Hi Nomvula,

For the lifetime of the 1s hole in Be⁺ (1s 2s²), use 12 fs. I got it from the scatter of computed energies, without following the decay in time.

I repeated one coupled-cluster calculation (CCSD) with 13 basis sets. Each places the discrete levels that stand in for the escaping Auger electron a little differently. A level just below the core-hole state pushes its energy up, one just above pushes it down, and the coupling responsible also drives the decay.

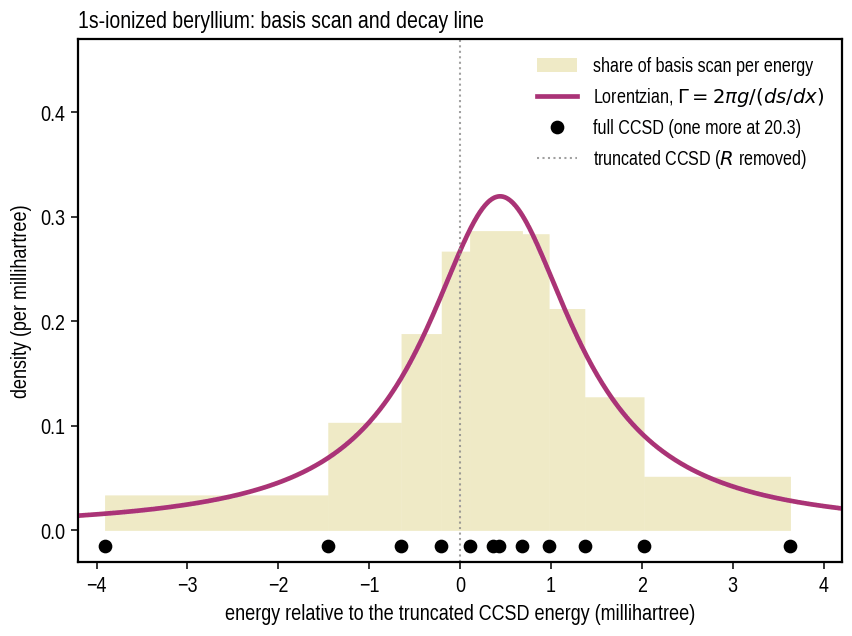

Find the two steps where the shaded staircase falls through half its top height, one on each side. Divide 24.2 fs·millihartree ($\hbar$ in these units) by the distance between them, and you have the lifetime.

This works because evenly spaced levels with equal coupling, swept through one spacing, scatter the energy in a Lorentzian whose full width at half maximum is the decay width $\Gamma$. The magenta curve takes its $\Gamma$ from the golden rule, with no fit to the staircase, and passes through half height close to the same two steps.

Both widths rely on the same small basis standing in for the real continuum, so treat 12 fs as a model value for planning, not as a predicted linewidth.

Best,
Mateo